Dear colleague,

Five readings of the dangling-bond density $N$ in an undoped film of hydrogenated amorphous silicon under one-sun white light let us infer the two parameters of a model of light-induced defect creation and test its growth exponent. The readings below are made for the exercise and rounded to two figures, so the inferred values belong to the model film.

**The data**

The light is switched on at $t=0$. It generates electron–hole pairs at a rate $G$ = 1.0 × 10²¹ cm⁻³ s⁻¹, which I take to be constant in time and uniform through the film.

| Reading $i$ | Time $t_i$ (s) | Density $N_i$ (cm⁻³) |
|---|---|---|
| 1 | 0 | 8.2 × 10¹⁵ |
| 2 | 300 | 1.1 × 10¹⁶ |
| 3 | 3000 | 2.3 × 10¹⁶ |
| 4 | 30000 | 4.4 × 10¹⁶ |
| 5 | 300000 | 9.8 × 10¹⁶ |

I quote each error as the standard deviation of a natural logarithm, which to first order is the relative error. Each reading has its own scatter $\sigma$ = 0.05, rounding included. All readings share a calibration factor with error $\sigma_s$ = 0.10, and the generation rate has error $\sigma_G$ = 0.05. These errors are independent and have zero mean, and the times carry none.

**The growth law**

The model has four premises.

1. Electrons and holes, of densities $n$ and $p$, are lost to dangling bonds at rates $ANn$ and $ANp$ per unit volume. They also recombine nonradiatively from band tail to band tail at the rate $Bnp$.
2. Each tail-to-tail event creates one dangling bond with a small probability $\eta$. No dangling bond is removed, and $A$, $B$ and $\eta$ are constants.
3. The carriers are in a steady state at each value of $N$, so that $G=ANn+Bnp=ANp+Bnp$.
4. The tail-to-tail share of the recombination, $f=Bnp/G$, is much smaller than 1.

The third premise gives $n=p=(1-f)G/(AN)$, and the second then gives

$$\frac{dN}{dt}=\eta Bnp=(1-f)^2\,\frac{CG^2}{N^2},\qquad C=\frac{\eta B}{A^2}. \tag{1}$$

Creation slows as $N^{-2}$ because the new defects lower both carrier densities. Using the fourth premise, I replace $1-f$ by 1 and integrate $N^2\,dN=CG^2\,dt$ from the initial density $N_0$:

$$N^3=N_0^3+Kt,\qquad K=3CG^2. \tag{2}$$

With the crossover time $\tau=N_0^3/K$ this reads $N=N_0(1+t/\tau)^{1/3}$. For $t\gg\tau$ it becomes the cube-root law

$$N\simeq(3C)^{1/3}\,G^{2/3}\,t^{1/3}.$$

**The inversion**

The scatter is the same for all $y_i=\ln N_i$, with densities expressed in one fixed unit, so I minimise

$$\chi^2=\frac{1}{\sigma^2}\sum_{i=1}^{5}\left(z_i-\ln N_0\right)^2,\qquad z_i=y_i-\tfrac13\ln\left(1+\frac{t_i}{\tau}\right).$$

At fixed $\tau$ the best $\ln N_0$ is the mean of the $z_i$, which leaves a minimisation over the single variable $\tau$. It yields $\tau$ = 170 s and $N_0$ = 8.1 × 10¹⁵ cm⁻³, with $\chi^2$ = 2.8 for three degrees of freedom. From these follow $K=N_0^3/\tau$ = 3.16 × 10⁴⁵ cm⁻⁹ s⁻¹ and $C=K/(3G^2)$ = 1050 s cm⁻³.

Compared with the fitted law (2) and its cube-root limit at one sun, the readings span the crossover at $\tau$ = 170 s: reading 2 lies in the bend, while readings 3 to 5 lie where the two curves have nearly merged. Reading 1, taken at $t=0$, appears as a horizontal line because the time axis is logarithmic. The largest departure from the fit, at reading 3, is 1.3 times the scatter $\sigma$.

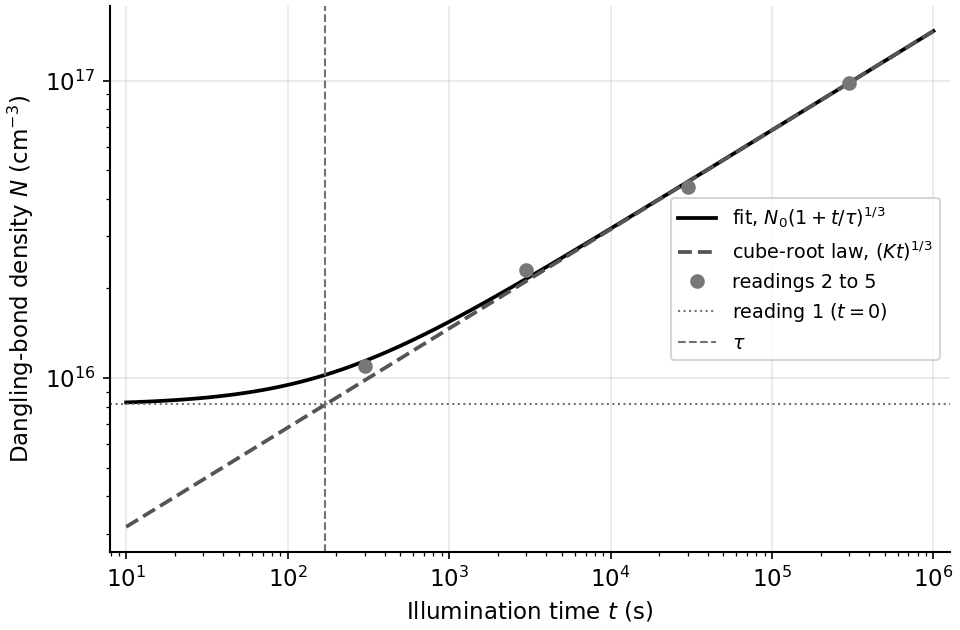

**How the scatter carries through**

Define $w=t/(t+\tau)$, the fraction of $N^3$ that the light has produced. Differentiating (2) at fixed time gives

$$\delta\ln N=(1-w)\,\delta\ln N_0+\frac{w}{3}\,\delta\ln K. \tag{3}$$

Readings with $t\ll\tau$ therefore constrain $N_0$, and those with $t\gg\tau$ constrain $K$. I work to first order in the errors $\delta y_i$ and introduce

$$S_1=\sum_i(1-w_i)^2,\quad S_2=\sum_i w_i(1-w_i),\quad S_3=\sum_i w_i^2,\quad D=S_1S_3-S_2^2.$$

Fitting (3) to the $\delta y_i$ by least squares gives the normal equations

$$\begin{pmatrix}S_1&S_2\\S_2&S_3\end{pmatrix}\begin{pmatrix}\delta\ln N_0\\ \tfrac13\,\delta\ln K\end{pmatrix}=\sum_i\begin{pmatrix}1-w_i\\ w_i\end{pmatrix}\delta y_i,$$

with the solution

$$\delta\ln N_0=\frac1D\sum_i\left[S_3(1-w_i)-S_2w_i\right]\delta y_i,$$

$$\delta\ln K=\frac3D\sum_i\left[S_1w_i-S_2(1-w_i)\right]\delta y_i.$$

Squaring and averaging over the independent $\delta y_i$ gives the two variances and the covariance:

$$\sigma_0^2=\frac{\sigma^2S_3}{D},\qquad \sigma_K^2=\frac{9\sigma^2S_1}{D},\qquad \langle\delta\ln N_0\,\delta\ln K\rangle=-\frac{3\sigma^2S_2}{D}. \tag{4}$$

For your times, $S_1$ = 1.13, $S_2$ = 0.288 and $S_3$ = 3.29. The scatter thus contributes $\sigma_0$ = 0.047 to $\ln N_0$ and $\sigma_K$ = 0.084 to $\ln K$. Since $D\le S_1S_3$ and $S_3\le5$, no choice of five times brings $\sigma_K$ below $3\sigma/\sqrt5$ = 0.067.

**How the common errors carry through**

If all readings are too large by a factor $s$, every $z_i$ shifts by $\ln s$. The fitted $\tau$ and $\chi^2$ stay the same, so the quality of the fit cannot reveal this error, while $N_0$ is multiplied by $s$ and $K$ by $s^3$. If $G$ is overestimated by a factor $g$, the inferred $C$ is divided by $g^2$. Adding the independent contributions,

$$\sigma_C^2=\sigma_K^2+9\sigma_s^2+4\sigma_G^2.$$

This gives $\sigma_C$ = 0.33, so one standard deviation in $C$ is a factor of 1.4. The total error of $\ln N_0$ is $(\sigma_0^2+\sigma_s^2)^{1/2}$ = 0.11. Calibration supplies 84% of the variance of $\ln C$, and removing the scatter altogether would still leave $\sigma_C$ = 0.32. To improve $C$, you gain more from a better density calibration than from further readings.

**Testing the exponent**

To let the data choose the exponent, replace (1) by a rate proportional to $N^{1-m}$ with $m>0$. Then $N^m-N_0^m$ is proportional to $t$, and our model is the case $m=3$. Take reading 1 for $N_0$ and put $L_i=y_i-y_1$. Readings 3 and 5 then require

$$\frac{e^{mL_5}-1}{e^{mL_3}-1}=\frac{t_5}{t_3}, \tag{5}$$

from which both the calibration factor and $G$ have dropped out. With $u_i=1/(1-e^{-mL_i})$, the differential of the logarithm of (5) is $u_5\,\delta(mL_5)-u_3\,\delta(mL_3)=0$. Hence

$$\delta m=-m\,\frac{u_5\,\delta y_5-u_3\,\delta y_3+(u_3-u_5)\,\delta y_1}{u_5L_5-u_3L_3},$$

and the standard deviation of $m$ itself is

$$\sigma_m=m\sigma\,\frac{\sqrt{u_5^2+u_3^2+(u_3-u_5)^2}}{u_5L_5-u_3L_3}.$$

Solving (5) gives $m$ = 3.15 ± 0.16. The cube-root law lies within one standard deviation of this value. Square-root growth ($m=2$) and fourth-root growth ($m=4$) each lie more than four standard deviations away.

**What the fit leaves open**

Equation (2) contains $\eta$, $A$ and $B$ in the single combination $C$, so the fit cannot separate them. The fourth premise becomes a condition on $\eta$. Equation (1) and $N\ge N_0$ give

$$f=\frac{1}{\eta G}\frac{dN}{dt}\le\frac{CG}{\eta N_0^2}.$$

With the fitted values, $f$ stays below 0.01 throughout the run provided that $\eta$ exceeds 1.6 × 10⁻⁶. Under that condition, dropping the factor $(1-f)^2$ changes the creation rate at a given $N$ by less than 2%.

A run at one intensity also leaves the factor $G^2$ untested. Equation (2) depends on intensity and time through $G^2t$, so an identical film under light attenuated to $G/2$ should reach at $t_5$ the density that the one-sun curve has at $t_5/4$. With the same calibration, the predicted reading is 6.2 × 10¹⁶ cm⁻³. Combining (3) and (4), with $w$ evaluated at $t_5/4$, gives the variance of its logarithm:

$$\sigma_{\rm pred}^2=\frac{\sigma^2}{D}\left[S_3(1-w)^2-2S_2w(1-w)+S_1w^2\right].$$

Here $\sigma_{\rm pred}$ = 0.028, and the common errors do not enter, because the prediction uses the same density scale and a known ratio of intensities. A creation rate proportional to $G/N^2$ would instead give the one-sun density at $t_5/2$, namely 7.8 × 10¹⁶ cm⁻³. The logarithms of the two predictions differ by 4.0 times the combined error $(\sigma^2+\sigma_{\rm pred}^2)^{1/2}$, so one further reading at half intensity would let you test the $G^{2/3}$ dependence as well.

With best regards